# Appendix: GNS representation of a state on a matrix algebra

A state on $M_n$, the algebra of complex $n\times n$ matrices, determines a Hilbert space, a representation and a cyclic vector. This appendix constructs them from the density matrix, finds the commutant, proves that irreducibility is equivalent to purity, and computes the modular operator of a faithful state. A fermionic level of a quantum dot serves as the illustration.

## 1. Premises and conventions

Inner products are antilinear in the first argument. The adjoint of $A$ is $A^*$, the unit matrix is $1$, and $1_r$ is the unit of $M_r$. A *state* is a linear functional $\omega:M_n\to\mathbb C$ with $\omega(A^*A)\ge 0$ for all $A$ and $\omega(1)=1$.

A *GNS triple* of $\omega$ is $(\mathcal H,\pi,\Omega)$, where $\mathcal H$ is a Hilbert space, $\pi$ is a representation of $M_n$ on $\mathcal H$ with $\pi(A^*)=\pi(A)^*$, the vectors $\pi(A)\Omega$ span $\mathcal H$ (cyclicity), and
$$\omega(A)=\langle\Omega,\pi(A)\Omega\rangle .$$

**Density matrix.** In any orthonormal basis, let $e_{ij}=|i\rangle\langle j|$ and define $\rho_{ji}=\omega(e_{ij})$. Linearity gives
$$\omega(A)=\sum_{ij}A_{ij}\,\omega(e_{ij})=\sum_{ij}\rho_{ji}A_{ij}=\operatorname{Tr}(\rho A).$$
For a unit vector $v$, the choice $A=|v\rangle\langle v|$ satisfies $A^*A=A$, so $\langle v|\rho|v\rangle=\omega(A^*A)\ge0$. Hence $\rho$ is positive, and $\omega(1)=1$ gives $\operatorname{Tr}\rho=1$.

Let $r$ be the rank of $\rho$. From here on $|1\rangle,\dots,|n\rangle$ is an orthonormal eigenbasis of $\rho$, ordered so that
$$\rho=\sum_{i=1}^{r}p_i\,|i\rangle\langle i|,\qquad p_i>0,\qquad \sum_{i=1}^r p_i=1,$$
and $e_{ij}$ refers to this basis.

## 2. Construction of the triple

**The null space.** Evaluating the trace in the eigenbasis gives
$$\omega(A^*B)=\sum_{i=1}^r p_i\,\langle Ai|Bi\rangle ,\qquad |Ai\rangle=A|i\rangle. \tag{1}$$
In particular $\omega(A^*A)=\sum_{i\le r}p_i\|A|i\rangle\|^2$. Since every $p_i$ in this sum is positive, it vanishes if and only if $A|i\rangle=0$ for all $i\le r$. The null space
$$\mathcal N=\{A:\omega(A^*A)=0\}$$
therefore consists of the matrices whose first $r$ columns are zero. The remaining $n-r$ columns are free, so $\dim\mathcal N=n(n-r)$.

**The quotient.** Let $[A]$ be the class of $A$ in $M_n/\mathcal N$. The right side of (1) depends on the first $r$ columns of $A$ and $B$, hence on their classes. It defines an inner product $\langle[A],[B]\rangle=\omega(A^*B)$, which is positive definite because its null vectors have been divided out. The dimension is
$$\dim(M_n/\mathcal N)=n^2-n(n-r)=nr .$$

**The representation.** If $B|i\rangle=0$, then $AB|i\rangle=0$, so $\mathcal N$ is a left ideal and
$$\pi_\omega(A)[B]=[AB]$$
is well defined. It is multiplicative, and it respects adjoints because
$$\langle[B],\pi_\omega(A)[C]\rangle=\omega(B^*AC)=\omega((A^*B)^*C)=\langle\pi_\omega(A^*)[B],[C]\rangle .$$
The vector $[1]$ is cyclic, since $\pi_\omega(A)[1]=[A]$, and $\langle[1],\pi_\omega(A)[1]\rangle=\omega(A)$. Thus $(M_n/\mathcal N,\pi_\omega,[1])$ is a GNS triple.

**Tensor form.** Let $f_1,\dots,f_r$ be the standard basis of $\mathbb C^r$ and define
$$U[B]=\sum_{i=1}^r\sqrt{p_i}\;B|i\rangle\otimes f_i\ \in\ \mathbb C^n\otimes\mathbb C^r .$$
By orthonormality of the $f_i$,
$$\langle U[A],U[B]\rangle=\sum_{i=1}^r p_i\langle Ai|Bi\rangle=\omega(A^*B),$$
so $U$ is well defined and isometric. Both spaces have dimension $nr$, so $U$ is unitary. Moreover $U[AB]=(A\otimes1_r)U[B]$. The triple becomes
$$\boxed{\ \mathcal H=\mathbb C^n\otimes\mathbb C^r,\qquad \pi(A)=A\otimes1_r,\qquad \Omega=\sum_{i=1}^r\sqrt{p_i}\,|i\rangle\otimes f_i\ } \tag{2}$$

**Uniqueness.** Let $(\mathcal H_1,\pi_1,\Omega_1)$ and $(\mathcal H_2,\pi_2,\Omega_2)$ be GNS triples of the same $\omega$. Set $V\pi_1(A)\Omega_1=\pi_2(A)\Omega_2$. For $k=1,2$,
$$\langle\pi_k(A)\Omega_k,\pi_k(B)\Omega_k\rangle=\omega(A^*B),$$
so $V$ preserves inner products. In particular it sends zero to zero and is well defined. By cyclicity it is defined on all of $\mathcal H_1$ and reaches all of $\mathcal H_2$. It satisfies $V\Omega_1=\Omega_2$ and $V\pi_1(A)=\pi_2(A)V$. The dimension, the commutant up to isomorphism, and irreducibility thus belong to the state and can be read from (2), whichever eigenbasis was chosen.

## 3. Commutant

The commutant $\pi(M_n)'$ is the set of operators on $\mathcal H$ that commute with every $\pi(A)$. Write a general operator as $T=\sum_{ij}e_{ij}\otimes T_{ij}$ with $T_{ij}\in M_r$. Then
$$(e_{kl}\otimes1_r)T=\sum_j e_{kj}\otimes T_{lj},\qquad T(e_{kl}\otimes1_r)=\sum_i e_{il}\otimes T_{ik}.$$
Suppose that the two are equal for all $k,l$.

- The coefficient of $e_{kl}$ gives $T_{ll}=T_{kk}$, so all diagonal blocks equal one matrix $X$.
- The coefficient of $e_{kj}$ with $j\ne l$ gives $T_{lj}=0$, so the off-diagonal blocks vanish.

Hence $T=1\otimes X$. Conversely, every such operator commutes with $A\otimes1_r$. Therefore
$$\pi(M_n)'=\{1\otimes X:X\in M_r\}\cong M_r,\qquad \dim\pi(M_n)'=r^2. \tag{3}$$

**Decompositions of the state.** The commutant produces ensembles for $\omega$. Let $X\in M_r$ satisfy $0\le X\le1_r$, and put $\omega_X(A)=\langle\Omega,(A\otimes X)\Omega\rangle$. With $X_{ij}=\langle f_i,Xf_j\rangle$,
$$\omega_X(A)=\sum_{i,j\le r}\sqrt{p_ip_j}\,A_{ij}X_{ij}. \tag{4}$$
This functional is positive, because
$$\omega_X(A^*A)=\|(A\otimes X^{1/2})\Omega\|^2\ge0 .$$
If $X_1,\dots,X_m$ are positive and sum to $1_r$, then $\omega=\sum_k\omega_{X_k}$. After normalisation of the nonzero terms, this is a convex decomposition of $\omega$ with weights
$$\omega_{X_k}(1)=\sum_i p_i(X_k)_{ii}.$$
The choice $X_k=f_kf_k^*$ gives $\omega_{X_k}(A)=p_k\langle k|A|k\rangle$, the eigenvector ensemble. A choice of $X_k$ with off-diagonal entries gives another decomposition of the same $\omega$ through (4). The state by itself thus does not select one ensemble when $r\ge2$.

## 4. Irreducibility and purity

A representation is *irreducible* if its invariant subspaces are $\{0\}$ and $\mathcal H$. A state is *pure* if it is not a convex combination $\lambda\omega_1+(1-\lambda)\omega_2$ of two distinct states with $0<\lambda<1$. Each property is equivalent to $r=1$.

**Irreducible if and only if $r=1$.** For $r=1$, $\mathcal H$ is $\mathbb C^n$ with the full action of $M_n$. Given $v\ne0$ and any $w$, the matrix $|w\rangle\langle v|/\|v\|^2$ maps $v$ to $w$. A nonzero invariant subspace is therefore the whole space. For $r\ge2$, the subspace $\mathbb C^n\otimes f_1$ is invariant, nonzero and different from $\mathcal H$.

**Pure if and only if $r=1$.** Let $r\ge2$. Then $0<p_1<1$ and
$$\rho=p_1\,|1\rangle\langle1|+(1-p_1)\,\rho',\qquad \rho'=\frac{1}{1-p_1}\sum_{i=2}^r p_i\,|i\rangle\langle i| .$$
The two density matrices differ, since their expectation values of $e_{11}$ are $1$ and $0$. The state is not pure.

Let $r=1$, so $\rho=|1\rangle\langle1|$, and suppose $\rho=\lambda\rho_1+(1-\lambda)\rho_2$ with density matrices $\rho_1,\rho_2$ and $0<\lambda<1$. For $v$ orthogonal to $|1\rangle$,
$$0=\lambda\langle v|\rho_1|v\rangle+(1-\lambda)\langle v|\rho_2|v\rangle .$$
Both terms are nonnegative, so both vanish. Positivity gives $\|\rho_k^{1/2}v\|^2=\langle v|\rho_k|v\rangle=0$, hence $\rho_kv=0$. A Hermitian matrix that annihilates the orthogonal complement of $|1\rangle$ is a multiple of $|1\rangle\langle1|$, and unit trace fixes the multiple as one. Thus $\rho_1=\rho_2=\rho$, and the state is pure.

Together,
$$\pi\ \text{irreducible}\iff r=1\iff\omega\ \text{pure}.$$

## 5. Modular operator of a faithful state

A state is *faithful* if $\omega(A^*A)=0$ implies $A=0$. Since $\dim\mathcal N=n(n-r)$, this means $r=n$. Assume it from here on, and write $u_{ij}=|i\rangle\otimes f_j$ for the $n^2$ orthonormal basis vectors of $\mathcal H$.

**The operator $S$.** Faithfulness makes $A\mapsto\pi(A)\Omega$ injective, and cyclicity makes it surjective. The prescription
$$S\,\pi(A)\Omega=\pi(A^*)\Omega$$
therefore defines an antilinear operator on $\mathcal H$. From (2),
$$\pi(e_{ij})\Omega=\sqrt{p_j}\,u_{ij},\qquad \pi(e_{ij}^*)\Omega=\pi(e_{ji})\Omega=\sqrt{p_i}\,u_{ji}.$$
Division by the real number $\sqrt{p_j}$ yields
$$Su_{ij}=\sqrt{\frac{p_i}{p_j}}\;u_{ji}. \tag{5}$$

**The operator $\Delta$.** The adjoint of an antilinear operator is defined by $\langle\phi,S\psi\rangle=\langle\psi,S^*\phi\rangle$. The modular operator $\Delta=S^*S$ is then linear. Setting $\phi=Su_{ij}$ and $\psi=u_{kl}$ and using (5),
$$\langle u_{kl},\Delta u_{ij}\rangle=\langle Su_{ij},Su_{kl}\rangle=\sqrt{\frac{p_ip_k}{p_jp_l}}\,\langle u_{ji},u_{lk}\rangle=\frac{p_i}{p_j}\,\delta_{ik}\delta_{jl}.$$
Hence
$$\boxed{\ \Delta u_{ij}=\frac{p_i}{p_j}\,u_{ij}\ } \tag{6}$$
The $n$ vectors $u_{ii}$ have eigenvalue $1$, and exchanging $i$ and $j$ inverts an eigenvalue.

**The conjugation $J$.** Let $J$ be the antilinear operator with $Ju_{ij}=u_{ji}$. Equations (5) and (6) give $S=J\Delta^{1/2}$. Furthermore,
$$J\pi(e_{ij})Ju_{kl}=J(e_{ij}\otimes1_n)u_{lk}=\delta_{jl}\,Ju_{ik}=\delta_{jl}\,u_{ki},$$
which is the action of $1\otimes f_if_j^*$. Antilinearity extends this to $J\pi(A)J=1\otimes\bar A$, where $\bar A$ is the entrywise complex conjugate in the eigenbasis. By (3), $J$ carries the represented algebra onto its commutant.

**The modular flow.** For real $s$, (6) gives $\Delta^{is}u_{kl}=(p_k/p_l)^{is}u_{kl}$. Conjugating $\pi(e_{ij})$, which maps $u_{jl}$ to $u_{il}$, produces the factor $(p_i/p_l)^{is}(p_j/p_l)^{-is}=(p_i/p_j)^{is}$, independent of $l$. Therefore
$$\Delta^{is}\pi(A)\Delta^{-is}=\pi(\sigma_s(A)),\qquad \sigma_s(A)=\rho^{is}A\rho^{-is}. \tag{7}$$
Since $\rho$ is invertible, $\sigma_s$ continues to complex $s$, with $\sigma_{-i}(A)=\rho A\rho^{-1}$. Cyclicity of the trace then gives
$$\omega\big(B\,\sigma_{-i}(A)\big)=\operatorname{Tr}(\rho B\rho A\rho^{-1})=\operatorname{Tr}(B\rho A)=\omega(AB). \tag{8}$$

## 6. Gibbs states with a chemical potential

Let the Hamiltonian $H$ and the particle number $N$ be commuting Hermitian matrices with joint eigenvalues $E_i,N_i$ on $|i\rangle$. At temperature $T$, with $\beta=1/(k_BT)$ and chemical potential $\mu$, the grand canonical state is
$$\rho=\frac{e^{-\beta K}}{\operatorname{Tr}e^{-\beta K}},\qquad K=H-\mu N .$$
Every $p_i$ is positive, so the state is faithful. The normalisation cancels in (6):
$$\frac{p_i}{p_j}=\exp\{-\beta[(E_i-E_j)-\mu(N_i-N_j)]\}. \tag{9}$$
For $N_i=N_j$, or for $\mu=0$, this reduces to $e^{-\beta(E_i-E_j)}$.

The time evolution generated by $K$ is $\alpha_t(A)=e^{iKt/\hbar}Ae^{-iKt/\hbar}$. From (7), $\sigma_s(A)=e^{-i\beta sK}Ae^{i\beta sK}$, and so
$$\sigma_s=\alpha_{-\hbar\beta s}. \tag{10}$$
The modular flow of the Gibbs state is thus its grand canonical time evolution, with time measured in units of $\hbar\beta$ and reversed in direction.

## 7. Illustration: one fermionic level of a quantum dot

The model dot has one spin-polarised level of energy $\varepsilon$. Its states are $|0\rangle$ (empty) and $|1\rangle$ (occupied), so indices now run over $0,1$. The annihilation operator is $a=e_{01}$. The products $aa^*=e_{00}$ and $a^*a=e_{11}$, together with $a$ and $a^*$, span $M_2$. With $H=\varepsilon a^*a$ and $N=a^*a$,
$$K=(\varepsilon-\mu)\,a^*a,\qquad x=\beta(\varepsilon-\mu).$$

The occupation follows from (8). Since $\sigma_{-i}(a)=\rho a\rho^{-1}=(p_0/p_1)a=e^{x}a$, setting $A=a$ and $B=a^*$ gives $\omega(aa^*)=e^{x}\omega(a^*a)$. Adding $\omega(a^*a)$ to both sides and using $aa^*+a^*a=1$,
$$p_1=\omega(a^*a)=\frac{1}{e^{x}+1},\qquad p_0=1-p_1=\frac{1}{1+e^{-x}} .$$

Take $T=$ 0.5 K, $\mu=$ 0.5 meV and an assumed level energy $\varepsilon=$ 0.6 meV, both energies measured from the same zero. Then $x=$ 2.321, and the probabilities are $p_0=$ 0.9106 and $p_1=$ 0.08941. The rank is $r=2$, so the GNS space has dimension $nr=4$, the commutant is isomorphic to $M_2$, and the representation is reducible. The cyclic vector is
$$\Omega=\sqrt{p_0}\,u_{00}+\sqrt{p_1}\,u_{11},$$
with coefficients $\sqrt{p_0}=$ 0.9543 and $\sqrt{p_1}=$ 0.2990. The modular operator has the following spectrum.

| Eigenvector | Proportional to | Eigenvalue of $\Delta$ | Value |
|---|---|---|---|
| $u_{00}$ | $\pi(aa^*)\Omega$ | $1$ | 1 |
| $u_{11}$ | $\pi(a^*a)\Omega$ | $1$ | 1 |
| $u_{10}$ | $\pi(a^*)\Omega$ | $p_1/p_0=e^{-x}$ | 0.09818 |
| $u_{01}$ | $\pi(a)\Omega$ | $p_0/p_1=e^{x}$ | 10.18 |

The modular flow multiplies $a$ by a phase, $\sigma_s(a)=(p_0/p_1)^{is}a=e^{ixs}a$. Its period is $s=2\pi/x$, which by (10) corresponds to a physical duration
$$\hbar\beta\,\frac{2\pi}{x}=\frac{2\pi\hbar}{\varepsilon-\mu},$$
equal to 41.36 ps for this model dot.

For fixed $\varepsilon>\mu$, both probabilities are positive at every $T>0$, and the GNS space keeps dimension 4. As $T\to0$, $x\to\infty$ and $p_1\to0$, so the limiting state is $|0\rangle\langle0|$. It has rank one: its own GNS space has dimension 2, its commutant consists of multiples of the identity, and its representation is irreducible.

Two eigenvalues of $\Delta$ move ever further from $1$ as the temperature falls, one upwards and the other downwards, and remain reciprocal to each other. The plot shows the modular spectrum of the dot against $T$ on a logarithmic vertical scale, with $\mu=$ 0.5 meV and $\varepsilon=$ 0.6 meV held fixed. Towards higher temperature both curves approach the twofold eigenvalue $1$, which does not depend on $T$.

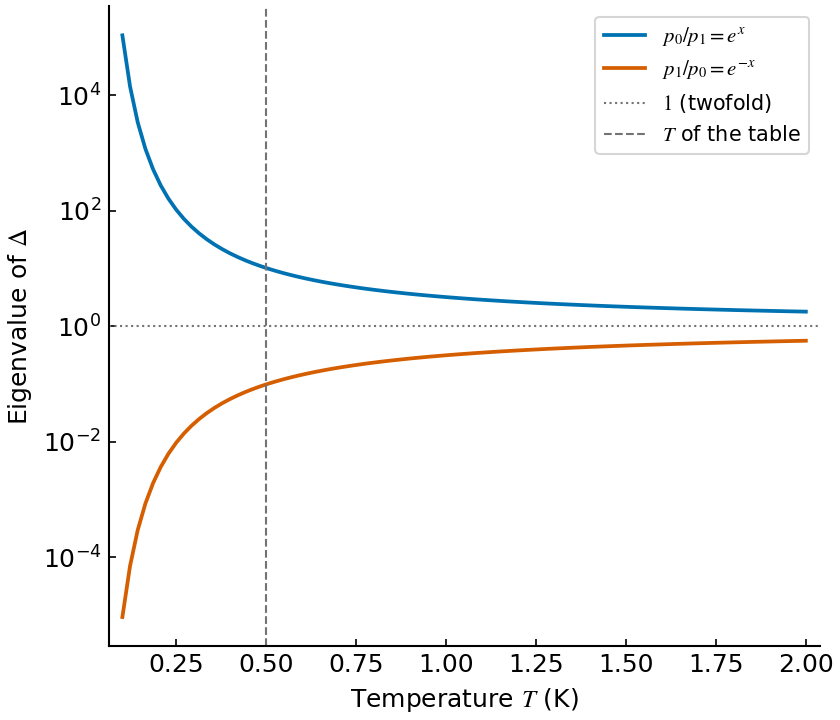

